# Ligand utilisation in the removal of a divalent metal oxide

## 1. Statement

A gaseous ligand precursor HL removes the solid oxide MO of a divalent metal by the reaction

$$\mathrm{MO(s)+2\,HL(g)\rightleftharpoons ML_2(g)+H_2O(g)}.\tag{1}$$

The **utilisation** $u$ is the fraction of the supplied ligand that is bound in the complex ML₂. If the gas starts as HL, pure or in an inert diluent, the equilibrium utilisation is

$$\boxed{u_{\rm eq}=\frac{2\sqrt K}{1+2\sqrt K}}\tag{2}$$

where $K$ is the equilibrium constant of reaction (1) as written. This value is independent of the total pressure and of the dilution as long as the complex does not condense. With $P_0$ the initial partial pressure of HL and $p_{\rm sat}$ the saturation pressure of the pure complex, the complex stays gaseous for

$$P_0\le P^*=p_{\rm sat}\left(2+\frac1{\sqrt K}\right).\tag{3}$$

### Premises

1. The system is closed, has a uniform temperature $T$ and reaches equilibrium. Its gas initially contains an amount $n_0$ of HL and an amount $n_I\ge0$ of diluent, with no complex and no water.
2. The gas is an ideal mixture of HL, ML₂, H₂O and the diluent. The complex is a monomer, and (1) is the sole chemical reaction.
3. The oxide is a pure solid whose molar Gibbs energy $\mu_S$ depends on temperature alone; its volume is set to zero. Some oxide remains at equilibrium.
4. The oxide is the sole condensed phase. For the complex this premise is expressed by (3). The absence of liquid water, hydroxide and other solid products is taken as given.

### Conventions

The subscripts $L$, $C$, $W$ and $S$ denote HL, the complex, water and the solid oxide. The standard state of each gas is the pure ideal gas at $p^\circ=1$ bar. With $R$ the gas constant,

$$K=e^{-\Delta_rG^\circ/RT},\qquad \Delta_rG^\circ=\mu_C^\circ+\mu_W^\circ-2\mu_L^\circ-\mu_S.\tag{4}$$

A change of $p^\circ$ shifts the three gaseous standard potentials equally, so it leaves $K$ unchanged.

Each formula unit of oxide takes up two ligands. At utilisation $u$ the amount of oxide removed is therefore $n_0u/2$, and the gas contains

$$n_L=n_0(1-u),\qquad n_C=n_W=\tfrac12n_0u.\tag{5}$$

These three amounts add up to $n_0$ for every $u$. At total pressure $P$ the reacting gases thus share the constant pressure $P_0=Pn_0/(n_0+n_I)$, and their partial pressures are

$$p_L=(1-u)P_0,\qquad p_C=p_W=\tfrac12uP_0.\tag{6}$$

### Consequences

The amount of HL that must be supplied per mole of oxide removed is $2/u_{\rm eq}=2+1/\sqrt K$. Two moles are bound, and $1/\sqrt K$ moles remain in the gas to maintain the equilibrium.

Solving (2) for the constant gives

$$K=\frac{u_{\rm eq}^2}{4(1-u_{\rm eq})^2}.\tag{7}$$

Half of the ligand is used at $K=1/4$, and two thirds at $K=1$. As $K\to0$ the utilisation approaches zero as $2\sqrt K$, and as $K\to\infty$ the unused fraction approaches zero as $1/(2\sqrt K)$.

Differentiating (2) gives $du_{\rm eq}/d\ln K=u_{\rm eq}(1-u_{\rm eq})/2$. With the van 't Hoff equation and the standard reaction enthalpy $\Delta_rH^\circ$,

$$\frac{du_{\rm eq}}{dT}=u_{\rm eq}(1-u_{\rm eq})\,\frac{\Delta_rH^\circ}{2RT^2}.\tag{8}$$

Heating raises the utilisation if the reaction is endothermic and lowers it if the reaction is exothermic.

## 2. Model case: MgO and a fluorinated diketone

Let MO be MgO and HL a fluorinated diketone, at 600 K. The model has two assumed parameters at this temperature: $\Delta_rG^\circ$ = 10 kJ/mol and $p_{\rm sat}$ = 500 Pa. The results below belong to this model and are not measured properties of MgO or of a particular diketone.

Equations (4) and (2) give $K$ = 0.135 and $u_{\rm eq}$ = 0.423. Removing one mole of oxide takes 4.72 mol of HL. With atomic masses of 24.305 amu for Mg and 15.999 amu for O, the oxide removed is 8.53 g per mole of HL supplied.

For pure HL at 200 Pa, the equilibrium gas contains HL at 115 Pa and the complex and water at 42.3 Pa each. The complex is below saturation, and by (3) it remains so up to $P^*$ = 2.36 kPa.

The table repeats the calculation at the same temperature for other assumed values of $\Delta_rG^\circ$. Its last column is both the ligand demand per mole of oxide and the ratio $P^*/p_{\rm sat}$.

| $\Delta_rG^\circ$ (kJ/mol) | $K$ | $u_{\rm eq}$ | $2+1/\sqrt K$ |
|---|---|---|---|
| −40 | 3040 | 0.991 | 2.02 |
| −20 | 55.1 | 0.937 | 2.13 |
| 20 | 0.0182 | 0.212 | 9.42 |
| 40 | 3.29 × 10⁻⁴ | 0.0350 | 57.1 |

## 3. First derivation: minimum of the Gibbs energy

### The Gibbs energy along the reaction

A closed system at fixed temperature and pressure is in equilibrium at the minimum of its Gibbs energy $G=\sum_in_i\mu_i$. In an ideal gas mixture the chemical potentials are

$$\mu_i=\mu_i^\circ+RT\ln\frac{p_i}{p^\circ}.\tag{9}$$

The diluent keeps its amount and its partial pressure, so it contributes a constant $G_I$. Let $n_S$ be the initial amount of oxide. Inserting (5) and (6) gives

$$\begin{aligned}G(u)={}&G_I+\left(n_S-\frac{n_0u}{2}\right)\mu_S+n_0(1-u)\left[\mu_L^\circ+RT\ln\frac{(1-u)P_0}{p^\circ}\right]\\&+\frac{n_0u}{2}\left[\mu_C^\circ+\mu_W^\circ+2RT\ln\frac{uP_0}{2p^\circ}\right].\end{aligned}$$

The term $RT\ln(P_0/p^\circ)$ appears with the total coefficient $n_0(1-u)+n_0u=n_0$, which does not depend on $u$. It therefore drops out of the difference $G(u)-G(0)$. In that difference the standard potentials and $\mu_S$ combine to $(n_0u/2)\Delta_rG^\circ$. With (4), the reduced Gibbs energy is

$$g(u)=\frac{G(u)-G(0)}{n_0RT}=-\frac u2\ln K+(1-u)\ln(1-u)+u\ln\frac u2.\tag{10}$$

Neither the pressure nor the amount of diluent occurs in this function, so neither can affect the position of its minimum.

### The minimum

On differentiation, the constants $-1$ and $+1$ from the last two terms of (10) cancel:

$$g'(u)=\ln\frac{u}{2\sqrt K\,(1-u)},\qquad g''(u)=\frac1{u(1-u)}.\tag{11}$$

The second derivative is positive for $0<u<1$. The first derivative tends to $-\infty$ as $u\to0$ and to $+\infty$ as $u\to1$. Hence $g$ has one stationary point in the interval, and this point is the global minimum. Setting $g'=0$ gives

$$\frac{u}{1-u}=2\sqrt K,\tag{12}$$

whose solution is (2). By (6), the square of (12) is the law of mass action, $p_Cp_W/p_L^2=K$.

Equation (10) can be rearranged as $g=u\,g'+\ln(1-u)$. At the minimum the first term vanishes, and the Gibbs energy released follows from

$$g(u_{\rm eq})=-\ln\left(1+2\sqrt K\right).\tag{13}$$

Since $G$ cannot rise in a spontaneous change at fixed $T$ and $P$, a charge that starts at $u=0$ cannot pass $u_{\rm eq}$. Equation (2) is thus also the upper bound on the utilisation of a charge that has not reached equilibrium. If $n_S<n_0u_{\rm eq}/2$, the oxide runs out while $g$ is still falling, and the reaction ends at $u=2n_S/n_0$.

### The condensation limit

Let the pure condensed complex, like the oxide, have a chemical potential independent of pressure. This potential equals that of the saturated vapour, $\mu_C^\circ+RT\ln(p_{\rm sat}/p^\circ)$. Moving an amount $dn>0$ of complex from the gas into a condensate then changes the Gibbs energy by

$$dG=RT\ln\frac{p_{\rm sat}}{p_C}\,dn.$$

No such transfer lowers $G$ while $p_C\le p_{\rm sat}$. Inserting $p_C=u_{\rm eq}P_0/2$ from (6) gives $P_0\le2p_{\rm sat}/u_{\rm eq}$, which is (3).

For the state beyond this limit, take undiluted HL at a fixed pressure $P>P^*$. Admit the pure complex as a second condensed phase, and let oxide remain in contact with the gas. The complex now has $p_C=p_{\rm sat}$. The remaining pressure $P-p_{\rm sat}$ is shared by HL and water in the ratio of their amounts, $(1-u):u/2$, so that

$$p_L=(P-p_{\rm sat})\frac{2(1-u)}{2-u},\qquad p_W=(P-p_{\rm sat})\frac{u}{2-u}.$$

Here $u$ counts the ligand in gaseous and condensed complex together. Stationarity of $G$ with respect to reaction (1) requires $\mu_C+\mu_W=2\mu_L+\mu_S$, which by (9) is again the law of mass action:

$$K=\frac{p_{\rm sat}\,p_W}{p_L^2}=\frac{p_{\rm sat}}{P-p_{\rm sat}}\,\frac{u(2-u)}{4(1-u)^2}.$$

Because $u(2-u)=1-(1-u)^2$, this equation can be solved for $(1-u)^2$. The fraction $u_g$ of the ligand that is bound in gaseous complex follows from $n_C/n_L=p_{\rm sat}/p_L$, where $n_C=n_0u_g/2$ is now the gaseous amount. The results are

$$u=1-\left[1+4\left(\frac{P}{p_{\rm sat}}-1\right)K\right]^{-1/2},\qquad u_g=\frac{(2-u)\,p_{\rm sat}}{P-p_{\rm sat}}.\tag{14}$$

Equation (14) continues the utilisation (2) beyond the condensation limit. The figure shows $u$ and $u_g$ against the pressure of undiluted HL for the model of Section 2, with $T$ = 600 K, $K$ = 0.135 and $p_{\rm sat}$ = 500 Pa. Both fractions keep the value $u_{\rm eq}$ = 0.423 up to $P^*$ = 2360 Pa, and beyond it the gap between the curves is the fraction of the ligand bound in condensed complex.

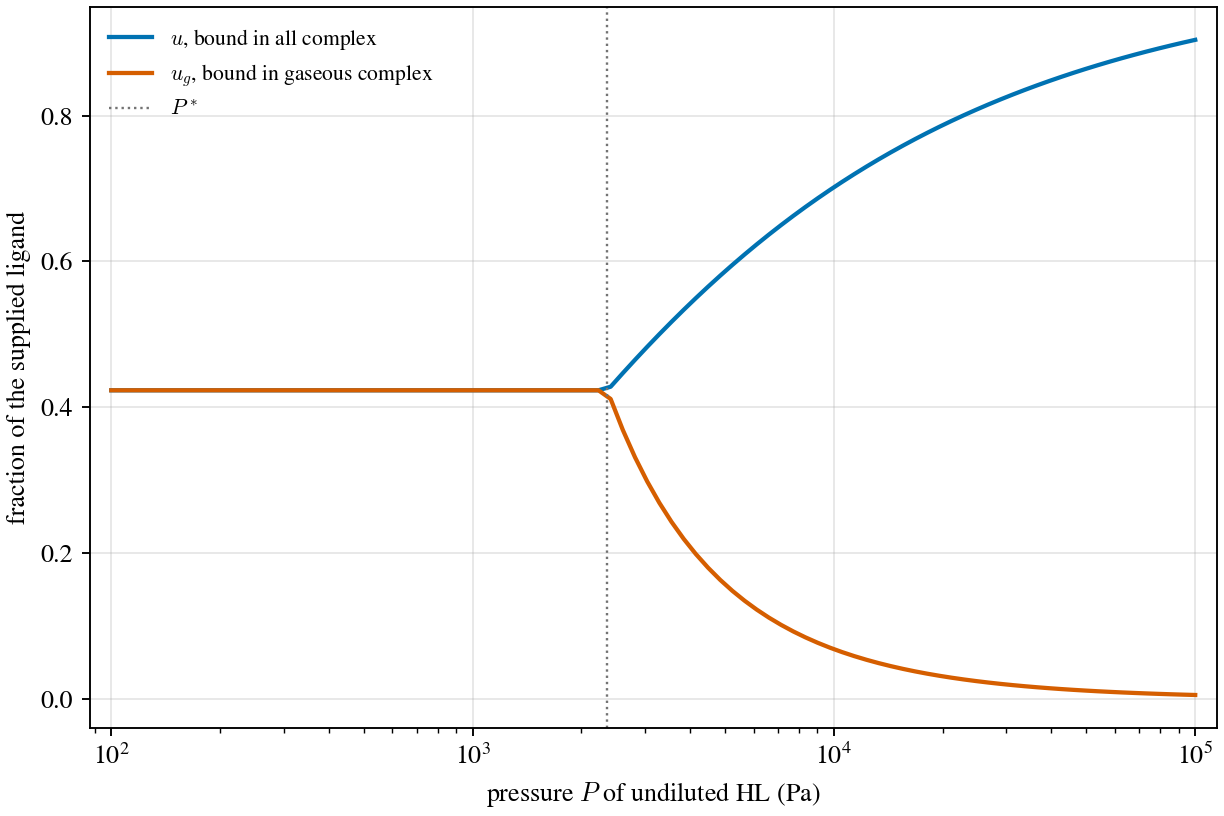

At $P=P^*$ the square bracket equals $(1+2\sqrt K)^2$, and both fractions reduce to (2). Above $P^*$ the fraction $u$ rises with pressure, while $u_g$ falls because its numerator decreases and its denominator increases. More ligand is then consumed, but less metal enters the gas. The model of Section 2 gives the following values.

| $P$ (Pa) | Condensed complex | $u$ | $u_g$ |
|---|---|---|---|
| 200 | absent | 0.423 | 0.423 |
| 2000 | absent | 0.423 | 0.423 |
| 5000 | present | 0.587 | 0.157 |
| 20000 | present | 0.787 | 0.0311 |

## 4. Second derivation: counting molecular states

This route computes the mean utilisation of a finite number of molecules in the canonical ensemble and then lets that number grow. It uses neither a minimum principle nor the law of mass action.

### The partition function

Place $N$ molecules of HL in a fixed volume $V$ at temperature $T$, together with $N_S\ge N/2$ formula units of oxide. After $j$ reaction events the gas contains $N-2j$ molecules of HL, $j$ of the complex and $j$ of water. The integer $j$ runs from 0 to $\lfloor N/2\rfloor$.

In Maxwell–Boltzmann statistics, $\nu$ identical independent molecules have the partition function $(Vz_i)^\nu/\nu!$. Here $z_i(T)$ is the partition function of one molecule per unit volume, including all its internal states. Each formula unit of the solid contributes a factor $z_S(T)$. All energies are measured from a common zero, the separated atoms at rest, so that the $z_i$ and $z_S$ contain the binding energies. The diluent contributes a factor independent of $j$, which cancels from all averages and is omitted.

The partition function of the reacting system is the sum over all compositions:

$$Q=\sum_j z_S^{N_S-j}\,\frac{(Vz_L)^{N-2j}}{(N-2j)!}\,\frac{(Vz_C)^j}{j!}\,\frac{(Vz_W)^j}{j!}.$$

Every term contains the same power $V^N$. Taking out the term of the unreacted state leaves

$$Q=z_S^{N_S}\frac{(Vz_L)^N}{N!}\,Z_N,\qquad Z_N=\sum_j\frac{N!\,\kappa^j}{(N-2j)!\,j!\,j!},\qquad \kappa=\frac{z_Cz_W}{z_L^2z_S}.\tag{15}$$

The probability of $j$ events is the $j$th term of $Z_N$ divided by $Z_N$. It does not contain $V$. The whole distribution of compositions is therefore independent of the pressure $P_0=Nk_BT/V$, where $k_B$ is the Boltzmann constant.

### Identification of the constant

The meaning of $\kappa$ follows from the properties of the separate pure substances. For a large number $\nu$ of molecules, the Helmholtz energy $-k_BT\ln[(Vz_i)^\nu/\nu!]$ gives the chemical potential $-k_BT\ln(Vz_i/\nu)$ per molecule. At the standard pressure $V/\nu=k_BT/p^\circ$, so the molar quantities are

$$\mu_i^\circ=-RT\ln\frac{z_ik_BT}{p^\circ},\qquad \mu_S=-RT\ln z_S.$$

On insertion into (4) the factors $k_BT/p^\circ$ cancel, leaving $\Delta_rG^\circ=-RT\ln\kappa$. Hence $\kappa=K$.

### The mean utilisation

Let $m=N-2j$ be the number of unused HL molecules. Multiplying a term of $Z_N$ by $m$ removes the term with $m=0$ and turns $m!$ into $(m-1)!$ in the others. Since $N!=N(N-1)!$, what remains is $N$ times the sum that defines $Z_{N-1}$. Applying the same step twice gives the second factorial moment:

$$\langle m\rangle=N\frac{Z_{N-1}}{Z_N},\qquad \langle m(m-1)\rangle=N(N-1)\frac{Z_{N-2}}{Z_N}.\tag{16}$$

The mean utilisation of $N$ molecules is consequently

$$u_N=1-\frac{\langle m\rangle}{N}=1-\frac{Z_{N-1}}{Z_N}.\tag{17}$$

For example, $Z_0=Z_1=1$ and $Z_2=1+2\kappa$. A single molecule cannot react, so $u_1=0$, and a pair has $u_2=2\kappa/(1+2\kappa)$.

### The sum as an integral

Put $s=\sqrt K$. The multinomial theorem gives

$$\left(1+se^{i\theta}+se^{-i\theta}\right)^N=\sum_{j+l\le N}\frac{N!\,s^{j+l}\,e^{i(j-l)\theta}}{(N-j-l)!\,j!\,l!}.$$

Averaging over a full period of $\theta$ removes all terms with $j\ne l$. This imposes the condition that complex and water are formed in equal numbers, and the surviving terms are those of (15). The left side equals $(1+2s\cos\theta)^N$ and is even in $\theta$, so

$$Z_N=\frac1\pi\int_0^\pi(1+2s\cos\theta)^N\,d\theta.\tag{18}$$

### The limit of many molecules

Write the base of the integrand as $(1+2s)f(\theta)$, with

$$f(\theta)=1-w(1-\cos\theta),\qquad w=\frac{2s}{1+2s}.$$

At this stage $w$ is an abbreviation, with $0<w<1$. The function $f$ falls from 1 at $\theta=0$ to $1-2w>-1$ at $\theta=\pi$. On any interval $\delta\le\theta\le\pi$ with $\delta>0$, its magnitude is therefore bounded by a number less than 1, and the contribution of that interval to $\int f^Nd\theta$ decays exponentially with $N$. This includes the case $K>1/4$, in which $f$ changes sign.

Near the origin $\ln f=-w\theta^2/2+O(\theta^4)$, so Laplace's method applies at fixed $K$. Its leading term is the Gaussian integral

$$\frac1\pi\int_0^\infty e^{-Nw\theta^2/2}\,d\theta=\frac1{\sqrt{2\pi Nw}}.$$

Since $f$ is even, the corrections form an asymptotic series in whole powers of $1/N$:

$$Z_N=\frac{(1+2s)^N}{\sqrt{2\pi Nw}}\left[1+\frac bN+O(N^{-2})\right],\tag{19}$$

where $b$ does not depend on $N$. In the ratio of two successive $Z_N$, the terms in $b$ differ by $b/(N-1)-b/N=O(N^{-2})$. With $1/(1+2s)=1-w$, the ratio is

$$\frac{Z_{N-1}}{Z_N}=(1-w)\sqrt{\frac N{N-1}}\left[1+O(N^{-2})\right]=(1-w)\left[1+\frac1{2N}+O(N^{-2})\right].$$

Substitution into (17) gives

$$u_N=w-\frac{1-w}{2N}+O(N^{-2}).\tag{20}$$

As $N\to\infty$ the mean utilisation tends to $w=2\sqrt K/(1+2\sqrt K)$, which is (2).

For the model of Section 2, the table compares (17), evaluated with the integral (18), with the first two terms of (20).

| $N$ | $u_N$ from (17) | $w-(1-w)/2N$ |
|---|---|---|
| 10 | 0.39262 | 0.39450 |
| 100 | 0.42043 | 0.42045 |
| 1000 | 0.42304 | 0.42304 |
| $\infty$ | 0.42333 | 0.42333 |

### The spread about the mean

Equation (19) also gives $Z_{N-2}/Z_N=(1-w)^2[1+1/N+O(N^{-2})]$. The moments (16) then satisfy

$$\langle m(m-1)\rangle=N^2(1-w)^2+O(1),\qquad \langle m\rangle^2=(N^2+N)(1-w)^2+O(1).$$

The variance of $m$ is $\langle m(m-1)\rangle+\langle m\rangle-\langle m\rangle^2=Nw(1-w)+O(1)$. The utilisation $1-m/N$ therefore has the variance

$$\sigma_u^2=\frac{u_{\rm eq}(1-u_{\rm eq})}{N}+O(N^{-2}).\tag{21}$$

This vanishes as $N\to\infty$. By Chebyshev's inequality, the probability that a single charge departs from (2) by more than any fixed margin then tends to zero.

## 5. What each route assumes

### The Gibbs route

The first route takes the second law in the form of a minimum principle at fixed $T$ and $P$. It treats $u$ as a continuous variable, which presupposes a macroscopic amount of gas. The logarithmic chemical potentials (9) are its input for the gas, and $K$ is a thermodynamic datum for which no molecular model is needed.

The oxide has to last until the minimum is reached, so the condition on its amount is $n_S>n_0u_{\rm eq}/2$. For the limit (3) and the continuation (14), the condensed complex is taken to be a pure phase whose chemical potential does not depend on pressure. Equation (14) also requires undiluted HL and $n_S>n_0u/2$, with $u$ from (14).

### The counting route

The second route takes the canonical distribution at fixed $T$ and $V$, with every composition allowed by (1) accessible. The gas molecules are independent and obey Maxwell–Boltzmann statistics, and the factorials in (15) take the place of the logarithms in (9). The solid has the same free energy for every formula unit removed.

The sum (15) is complete if the oxide suffices to bind all the ligand, $N_S\ge N/2$. This is a stronger condition than that of the first route. No macroscopic size is assumed up to (18); the limit $N\to\infty$ at fixed $K$ is taken afterwards. States containing condensed complex are left out of the sum, so this route takes premise 4 as given and does not itself yield (3).

### Premises common to both

**Equal numbers of gas molecules on the two sides.** Reaction (1) replaces two ideal-gas molecules by two. In the first route this cancels $\ln(P_0/p^\circ)$ from (10), and in the second it cancels $V$ from $Z_N$. Together with the zero volume of the solid, it also makes a reaction at constant volume proceed at constant pressure, so that the two routes describe the same process.

The changes in Helmholtz and Gibbs energy are then equal. Accordingly, (19) gives $-N^{-1}\ln Z_N\to-\ln(1+2\sqrt K)$, which is the minimum value (13). The leading term of the variance (21) equals $1/[Ng''(u_{\rm eq})]$, with the curvature from (11). The routes thus agree on the position, the depth and the curvature of the minimum.

**A feed free of products.** The equality $n_C=n_W$ produces the square root in (2). It enters the first route through (5) and the second through the selection $j=l$ in (18). If the feed contains an amount $\omega n_0$ of water, the water amount becomes $n_0(u/2+\omega)$, and the law of mass action reads

$$K=\frac{u(u+2\omega)}{4(1-u)^2}.\tag{22}$$

The pressure still cancels. The right side grows with both $u$ and $\omega$, so at fixed $K$ added water lowers the utilisation. In the model of Section 2, $\omega$ = 0.1 lowers it from 0.423 to 0.372.

**Equilibrium with a pure oxide.** Both routes give the solid a fixed free energy per formula unit, through $\mu_S$ or $z_S$, and neither contains a rate or a surface area. Under premises 1 to 4 the chemistry of the oxide and of the ligand therefore enters the equilibrium utilisation through the single number $K(T)$.